Composition of a titanium suboxide deposited by chloride transport

1. The model

A closed tube of constant cross-section runs from a source at z = 0 to a sink at z = L. Solid is consumed at the source and grows at the sink with the mean composition TiO_y. We seek y under three premises:

• The gas is ideal and at uniform pressure. Transport is one-dimensional and steady, with the two solid faces at fixed positions.
• The wall between the faces neither takes up nor releases matter, and the solids contain no chlorine, so the net chlorine flux is zero.
• All pairs of gas species have the same diffusivity D, and thermal diffusion is left out.

Fluxes count as positive toward the sink. The molar flux of species k is

j_k = N x_k − cD dx_k/dz,   (1)

where x_k is its mole fraction, N = Σ j_k is the total flux and c is the total molar concentration. The product cD may vary with z.

Predict: how many chloride species are needed if y is to be free to adjust?

Let the gas of the model consist of chlorides alone. With only two species, zero chlorine flux would then fix the ratio of their fluxes, and their formulas would dictate y. The smallest number is therefore three. We take TiCl₄, TiCl₃ and TiOCl₂, with mole fractions s, u and v, where s + u + v = 1. The mean numbers of atoms per gas molecule are

x_Ti = 1,   x_O = v,   x_Cl = q = 4 − u − 2v.   (2)

2. The gas at the two ends

Let each face hold two model solids of fixed formula, TiO and Ti₂O₃, in equilibrium with the adjacent gas at the local temperature:

TiO + 2 TiCl₄ ⇌ TiOCl₂ + 2 TiCl₃
Ti₂O₃ + 3 TiCl₄ ⇌ 3 TiOCl₂ + 2 TiCl₃

Predict: does the gas composition depend on the proportions of the two solids?

Both solids have unit activity. With the tube at the standard pressure, the law of mass action gives K₁ = vu²/s² and K₂ = v³u²/s³, so

v = (K₂s/K₁)^(1/2),   u = (K₁³s³/K₂)^(1/4).

The sum s + u + v rises monotonically with s, from zero at s = 0 to more than 1 at s = 1, and so equals 1 at a single value of s. The temperature thus fixes the gas composition, whatever the proportions of the solids. Conversely, u and v fix K₁ and K₂. We can therefore use the end values u₀, v₀ (source) and u_L, v_L (sink) as the parameters of the model.

3. The fluxes

Let J > 0 be the flux of titanium atoms. Atoms are conserved, so in the steady state each element has the same flux at every z. The sink receives y oxygen atoms per titanium atom and no chlorine:

Ti:  j_s + j_u + j_v = J
O:   j_v = yJ
Cl:  4j_s + 3j_u + 2j_v = 0

The solution is j_k = ν_k J, with

ν_s = y − 3,   ν_u = 4 − 2y,   ν_v = y.   (3)

Predict: by (2), x_Ti has no gradient. What carries the titanium?

The first balance says N = J. The diffusive contributions to the titanium flux cancel, and the drift of the whole gas carries the titanium. This drift also carries chlorine toward the sink, and diffusion must return it. Expect q to rise along the tube.

4. Solution in closed form

Define the reduced distance ζ = J ∫ dz/(cD), integrated from 0 to z. Its value at the sink is P = JW, where W = ∫ dz/(cD) over the whole tube. With N = J, equation (1) becomes dx_k/dζ = x_k − ν_k. Hence

x_k = ν_k + (x_k,0 − ν_k) exp(ζ).   (4)

Predict: which profile does q follow?

Weight the three equations (4) with the chlorine numbers 4, 3 and 2. The constant terms cancel by the chlorine balance, leaving

q = q₀ exp(ζ),   v = y + (v₀ − y) exp(ζ).   (5)

At the sink the first of these gives the rate,

P = ln(q_L/q₀),   J = P/W,   (6)

so J > 0 requires q_L > q₀. The second becomes v_L = y + (v₀ − y)q_L/q₀, and solving for y gives

y = (v₀q_L − v_L q₀)/(q_L − q₀).   (7)

A fraction f of the deposited titanium goes into Ti₂O₃ and the rest into TiO, so y = 1 + f/2. The premise that both solids grow at the sink is consistent when 1 < y < 3/2.

5. The general statement

Keep the three premises, but allow any number of species, reactions in the gas, a deposit AB_y and an agent X in place of chlorine. For an element E define x_E = Σ n_Ek x_k, where n_Ek counts the E atoms in species k. For x_X > 0 define the gas-phase solubility λ_E = x_E/x_X. Summing (1) with the weights n_Ek gives

J_E = N x_E − cD dx_E/dz.

The common D is what allows this sum to be written with x_E alone. The condition J_X = 0 gives N = (cD/x_X) dx_X/dz, and substitution yields

J_E = −cD x_X dλ_E/dz.   (8)

Divide by cD and integrate along the tube. Since J_E is constant, J_E W = ∫ x_X dλ_E, taken from sink to source. For J_A ≠ 0 the ratio y = J_B/J_A is

y = ∫ x_X dλ_B / ∫ x_X dλ_A.   (9)

Reversing the direction of both integrals leaves this ratio unchanged.

Predict: must x_X be nearly constant before it can be removed from (9)?

It need not be. Divide (8) by cD x_X before integrating:

λ_E,source − λ_E,sink = J_E ∫ dz/(cD x_X).

The integral is the same for A and B and cancels in their ratio. For any positive profile of x_X,

y = (λ_B,source − λ_B,sink)/(λ_A,source − λ_A,sink).   (10)

This is the stationarity relation. Equation (8) also gives dλ_B = y dλ_A at each point, so λ_B − yλ_A is constant along the tube.

6. Model and general statement compared

Predict: what curve does the model trace in a plot of λ_O against λ_Ti?

Here λ_Ti = 1/q and λ_O = v/q. Equation (5) gives

λ_O = yλ_Ti + (v₀ − y)/q₀,

a straight line of slope y. The quotient (10) is (v₀/q₀ − v_L/q_L)/(1/q₀ − 1/q_L), which becomes (7) on multiplying above and below by q₀q_L. The integrals in (9) are ∫ q dλ_Ti = ∫ dλ_Ti/λ_Ti = P and ∫ q dλ_O = yP. Both general forms reproduce the model.

For numbers, assume u₀ = 0.20, v₀ = 0.15, u_L = 0.05 and v_L = 0.05. Assume also L = 0.1 m and a constant cD = 0.001 mol/(m s), so that ζ = Pz/L. The following results belong to this model.

Position | u | v | q | λ_Ti | λ_O
source | 0.200 | 0.150 | 3.500 | 0.2857 | 0.04286
middle | 0.127 | 0.101 | 3.671 | 0.2724 | 0.02757
sink | 0.050 | 0.050 | 3.850 | 0.2597 | 0.01299

Closed form (7): y = 1.15
Integrals (9): y = 0.1096/0.09531 = 1.15
Differences (10): y = 0.02987/0.02597 = 1.15

The value lies between 1 and 3/2, with f = 0.300. It exceeds the O/Ti ratio v of the gas at both ends: the deposit takes the ratio of the fluxes. Equation (6) gives P = 0.0953 and J = 9.53 × 10⁻⁴ mol/(m² s).

The O/Ti ratio y of the deposit is compared in the figure with that of the gas at the two ends, as v₀ varies with u₀ = 0.20, u_L = 0.05 and v_L = 0.05 held fixed. Equation (7) gives y = v₀ when v₀ = v_L, but rises far above both gas values as the source gas grows richer in oxygen. The premise that both solids grow at the sink holds only between the lines for TiO and Ti₂O₃, from v₀ = 0.123 to v₀ = 0.279.

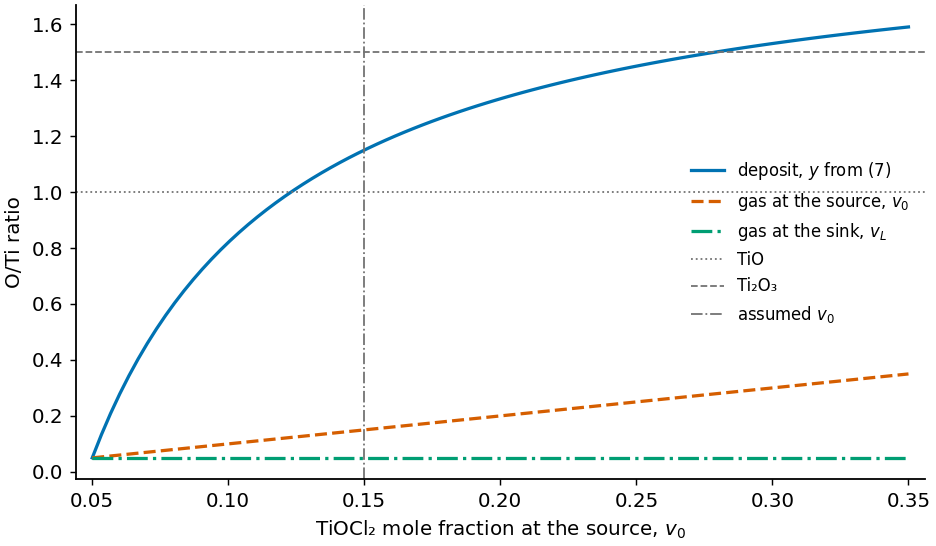

Predict: q rises by 10 percent along the tube. What changes if it is held at q₀ in the integrals?

The titanium integral becomes q₀(1/q₀ − 1/q_L) = 1 − exp(−P), which is 0.954 times its true value P. The oxygen integral is multiplied by the same factor. Both rates come out too low, and y is unchanged.

7. What happens to the source

Predict: if the source starts at the mean composition y₀ = 1.25, which of its solids runs out first?

In the steady state the gas inventory is constant. After a fraction φ of the source's titanium has been moved, the remainder therefore has the composition (y₀ − φy)/(1 − φ). Since y < y₀, the source grows richer in oxygen. Its TiO is exhausted when the composition reaches 3/2, at

φ = (3/2 − y₀)/(3/2 − y) = 0.714.

Up to that point both solids fix the source gas, and the deposit grows with the constant composition (7).